# Photocurrent multiplication at n-type silicon in dilute fluoride

**Student:** One absorbed photon makes one hole. How can an illuminated n-Si electrode pass four charges for it?

**Lecturer:** Follow one silicon atom as it dissolves. Writing the dissolved fluoride as HF, and taking $n$ holes per atom, the premise is

$$\mathrm{Si}+6\,\mathrm{HF}+n\,h^+\;\rightarrow\;\mathrm{SiF_6^{2-}}+6\,\mathrm{H^+}+(4-n)\,e^- .$$

Both sides carry charge $+n$. The atom gives up four electrons in four steps. A hole may take one, or a partly oxidised surface atom may inject one into the conduction band.

**Student:** Couldn't the photon simply have made two pairs?

**Lecturer:** Take light of 633 nm at 300 K. The photon energy is 1.96 eV and the gap is 1.12 eV (compiled value, Wing 2021). The photon exceeds one gap but falls short of two, so its energy does not pay for two pairs. The extra electrons come from the dissolving atom.

## Premises and conventions

**Student:** Then state the rules of the competition.

**Lecturer:** Step 1 needs a hole. Each step $i=2,3,4$ proceeds by hole capture at rate $h_ip$ or by electron injection at rate $k_i$. Here $p$ is the hole concentration at the surface, $h_i$ is a capture coefficient in cm³/s, and $k_i$ is a rate in 1/s. All $h_i$ and $k_i$ are positive and independent of $p$.

Every absorbed photon makes one pair, every photogenerated hole is captured in an oxidation step, and there are no other holes. The depletion field carries all conduction electrons to the back contact. Let $M$ be the number of elementary charges through the circuit per photogenerated hole. The claim is

$$M=\frac{4}{1+\sum_{i=2}^{4}\dfrac{h_ip}{k_i+h_ip}} .$$

**Student:** An injected electron is negative and a hole is positive. Shouldn't their contributions be subtracted?

**Lecturer:** Track what reaches the back contact. When a hole is captured at the surface, the electron of its pair leaves through the contact. When an electron is injected, it leaves through the same contact. Both events send one electron the same way, so they add:

$$M=\frac{\text{captures}+\text{injections}}{\text{captures}} .$$

## First derivation: balance of surface populations

**Student:** Derive it without assuming what a typical atom does.

**Lecturer:** Let $N_j$ be the number of surface sites per area whose atom awaits step $j$. After step 4 the atom dissolves at once and exposes a new atom awaiting step 1. The total $N_s=N_1+N_2+N_3+N_4$ is therefore constant. With $r_1=h_1p$ and $r_i=k_i+h_ip$ for $i\ge2$,

$$\frac{dN_1}{dt}=r_4N_4-r_1N_1,\qquad \frac{dN_i}{dt}=r_{i-1}N_{i-1}-r_iN_i .$$

In the steady state all derivatives vanish, so every step runs at one common rate $v$ per area:

$$r_1N_1=r_2N_2=r_3N_3=r_4N_4=v .$$

Hence $N_j=v/r_j$. Now count the holes captured per area and time:

$$H=h_1pN_1+\sum_{i=2}^{4}h_ipN_i
=v\left(1+\sum_{i=2}^{4}\frac{h_ip}{k_i+h_ip}\right).$$

The injected electrons per area and time are

$$E=\sum_{i=2}^{4}k_iN_i=v\sum_{i=2}^{4}\frac{k_i}{k_i+h_ip}.$$

For each $i$ the two fractions add to 1, so $H+E=v(1+3)=4v$. Dividing by $H$,

$$M=\frac{H+E}{H}=\frac{4v}{H}=\frac{4}{1+\sum_{i=2}^{4}\dfrac{h_ip}{k_i+h_ip}} .$$

**Student:** The rate $v$ cancelled. Does that mean I never needed the number of sites?

**Lecturer:** Not for $M$ at a given $p$. You need it to find which $p$ a given light intensity produces. Summing $N_j=v/r_j$ gives

$$v=\frac{N_s}{\dfrac{1}{h_1p}+\sum_{i=2}^{4}\dfrac{1}{k_i+h_ip}} .$$

**Student:** You let the finished atom dissolve at once. In dilute fluoride that is the step I'd distrust.

**Lecturer:** Insert a charge-free dissolution step of rate $c$. It adds a population $v/c$, hence a term $1/c$ to the denominator of $v$. The expressions for $H$ and $E$ in terms of $v$ stay as they were, so $M$ at fixed $p$ is unchanged. At fixed $p$, however, $v$ and $H$ become smaller. To consume the same hole supply, $p$ must rise. The relation between $M$ and light intensity therefore shifts, while the relation between $M$ and $p$ does not. In what follows I keep the premise of immediate dissolution.

## Second derivation: histories of single atoms

**Student:** Now convince me without populations or a common rate.

**Lecturer:** Take one atom that has just begun to wait for step $i\ge2$. Hole capture and injection are independent, memoryless events at constant $p$. The probability that neither has happened by time $t$ is $e^{-(k_i+h_ip)t}$. The probability that a hole performs the step is therefore

$$f_i=\int_0^\infty h_ip\,e^{-(k_i+h_ip)t}\,dt=\frac{h_ip}{k_i+h_ip}.$$

Injection performs it with probability $1-f_i$.

The three steps allow eight histories. Collect them in a generating function, with one factor $z$ for every hole used:

$$G(z)=\sum_{n=1}^{4}P_nz^n=z\prod_{i=2}^{4}(1-f_i+f_iz).$$

The leading $z$ is the compulsory hole of step 1, and $P_n$ is the probability that the atom uses $n$ holes. Differentiate and set $z=1$. Each undifferentiated factor equals 1, so

$$\langle n\rangle=G'(1)=1+f_2+f_3+f_4 .$$

**Student:** An atom that uses $n$ holes gives $4/n$ charges per hole. So I average $4/n$ over the atoms.

**Lecturer:** Try two atoms, one with $n=1$ and one with $n=4$. They pass 8 charges and use 5 holes, which gives $8/5$. Your average gives $(4+1)/2=5/2$. It weights atoms equally, whereas $M$ is defined per hole, and the second atom used more holes.

For $A$ dissolved atoms the quotient is

$$\frac{4A}{n_1+n_2+\dots+n_A}=\frac{4}{\frac1A\sum_{a=1}^{A}n_a}.$$

Successive atoms have independent histories with the same distribution. By the law of large numbers the denominator tends to $\langle n\rangle$, and

$$M=\frac{4}{\langle n\rangle}=\frac{4}{1+f_2+f_3+f_4}.$$

**Student:** What about atoms that are half oxidised when I stop counting?

**Lecturer:** Each site holds at most one such atom, which has passed at most three charges. Let the count of finished atoms per site grow without bound. The unfinished part then tends to zero relative to both totals.

**Student:** And is my average of $4/n$ wrong in a definite direction?

**Lecturer:** It is too large. The function $4/n$ is strictly convex for positive $n$, and $n$ varies when $0<f_i<1$. Jensen's inequality then gives $\langle4/n\rangle>4/\langle n\rangle$.

## From hole concentration to light intensity

**Student:** Your formula contains $p$. I turn a lamp, not $p$.

**Lecturer:** Let $\Phi$ be the absorbed photon flux, equal to the absorbed intensity $S$ divided by the photon energy. Since every photogenerated hole is captured, $\Phi=H$, or

$$\Phi=N_s\,\frac{1+\sum_{i=2}^{4}\dfrac{h_ip}{k_i+h_ip}}{\dfrac{1}{h_1p}+\sum_{i=2}^{4}\dfrac{1}{k_i+h_ip}} .$$

As $p$ rises, the numerator rises, because

$$\frac{df_i}{dp}=\frac{h_ik_i}{(k_i+h_ip)^2}>0,$$

and the denominator falls. Thus $\Phi$ rises steadily with $p$, from zero without bound. Each intensity fixes one steady value of $p$, and more light means a larger $p$.

**Student:** So $M$ must fall?

**Lecturer:** Yes, since every $f_i$ in its denominator rises. As $p\to0$, each $f_i\to0$ and $M\to4$. As $p\to\infty$, each $f_i\to1$ and $M\to1$. At any finite positive $p$, $M$ lies strictly between 1 and 4.

For very low light, expand to first order. The flux relation begins as $\Phi=N_sh_1p+O(p^2)$, and $f_i=h_ip/k_i+O(p^2)$. Eliminating $p$,

$$M=4\left[1-\frac{\Phi}{N_s}\sum_{i=2}^{4}\frac{h_i}{h_1k_i}\right]+O(\Phi^2).$$

**Student:** Put numbers in. I want to see the fall.

**Lecturer:** Here is a model electrode. Its assumed site density is $N_s=$ 10¹³ cm⁻². The assumed capture coefficients $h_1,h_2,h_3,h_4$ are 10⁻⁸, 2 × 10⁻⁸, 2 × 10⁻⁸ and 10⁻⁸ cm³/s. The assumed injection rates $k_2,k_3,k_4$ are 10, 40 and 100 s⁻¹. Solve the flux relation for $p$, insert it in $M$, and obtain the current density $J=q\,M\Phi$, where $q$ is the elementary charge.

| $S$ (W/m²) | $\Phi$ (cm⁻² s⁻¹) | $p$ (cm⁻³) | $M$ | $J$ (A/cm²) |
|---|---|---|---|---|
| 0.001 | 3.19 × 10¹¹ | 3.17 × 10⁶ | 3.97 | 2.03 × 10⁻⁷ |
| 0.01 | 3.19 × 10¹² | 3.08 × 10⁷ | 3.72 | 1.90 × 10⁻⁶ |
| 0.1 | 3.19 × 10¹³ | 2.69 × 10⁸ | 2.68 | 1.37 × 10⁻⁵ |
| 1 | 3.19 × 10¹⁴ | 2.34 × 10⁹ | 1.57 | 8.00 × 10⁻⁵ |
| 10 | 3.19 × 10¹⁵ | 2.35 × 10¹⁰ | 1.11 | 5.67 × 10⁻⁴ |

In the first row the first-order formula gives $M=$ 3.967, against 3.967 from the full relation. In the third row your average of $4/n$ would have given 3.08, against the correct 2.68.

The multiplication falls smoothly from nearly 4 in weak light towards 1 in strong light, while your average of $4/n$ runs above it and meets it only towards the two limits. Both are plotted against the absorbed intensity $S$ for the model electrode at 633 nm, with $N_s$, all $h_i$ and all $k_i$ held at the values above.

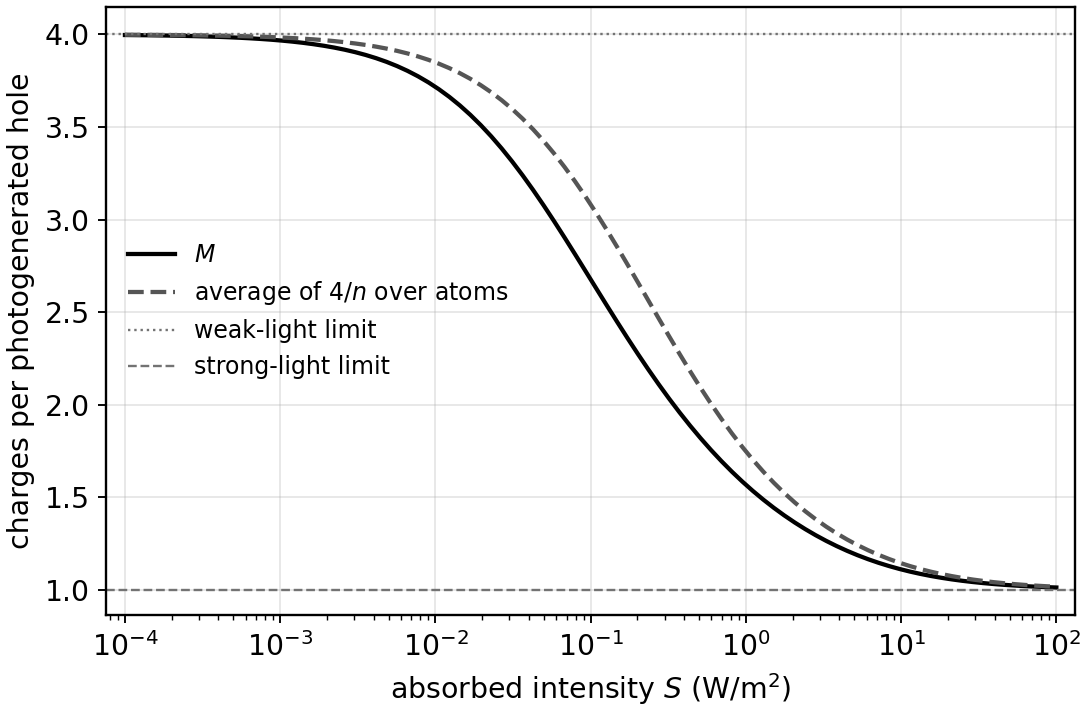

**Student:** Less multiplication, yet the current keeps rising?

**Lecturer:** The current is $J=4qv$, because each dissolved atom passes four charges. The expression for $v$ rises with $p$, so $J$ rises with light even while $M$ falls. The same relation gives $v=M\Phi/4$: a photogenerated hole removes $M/4$ of an atom on average. That number tends to one at vanishing light and to one quarter at strong light.

**Student:** What if step 1 could inject as well?

**Lecturer:** Give it a rate $k_1>0$. The 1 in the denominator becomes $f_1=h_1p/(k_1+h_1p)$, and $M=4/(f_1+f_2+f_3+f_4)$ grows without bound as $p\to0$. The model would then dissolve silicon in the dark. The limit of four rests on the compulsory first hole.

## What each route assumes

**Student:** Both derivations contain the same fractions. Are they really independent?

**Lecturer:** They share the reaction scheme, but they reach the quotient by different arguments. The common premises are:

- four charges per dissolved atom, with a hole required in step 1;
- the same positive $h_i$ and $k_i$ at every site, with $p$ constant in time and equal over the surface;
- capture of every photogenerated hole, and collection of every conduction electron.

The first route adds that mean reaction rates are proportional to the populations $N_j$, and that these populations are stationary. It needs neither the distribution $P_n$ nor the law of large numbers.

The second route adds memoryless competition within each step and independent histories of successive atoms. It needs a long count, but no equations for the populations and no common rate $v$.

**Student:** Does stationarity matter, or is it a formality?

**Lecturer:** Start in the dark. Injection empties the states awaiting steps 2, 3 and 4, and every site ends up awaiting step 1. Switch on a constant $p$. At the first instant $N_2=N_3=N_4=0$, so there are captures in step 1 and no injections. The instantaneous quotient $(H+E)/H$ is 1, even at very low light. It takes the value in the formula once the populations are stationary. The second route reaches the same value by counting for so long that the start no longer affects the totals.

**Student:** And if some holes recombine before they reach the surface?

**Lecturer:** Suppose a fraction $\eta$ arrives, and the remainder recombines without contributing current. The captured flux is $\eta\Phi$, so that value replaces $\Phi$ in the relation that fixes $p$. The charges per captured hole are still $M(p)$, but the charges per photogenerated hole are $\eta M(p)$. A measured quotient of 2 could then mean $M=2$ with $\eta=1$, or $M=4$ in the low-light limit with $\eta=1/2$. The premise $\eta=1$ is what lets the measured quotient be read as the competition between capture and injection.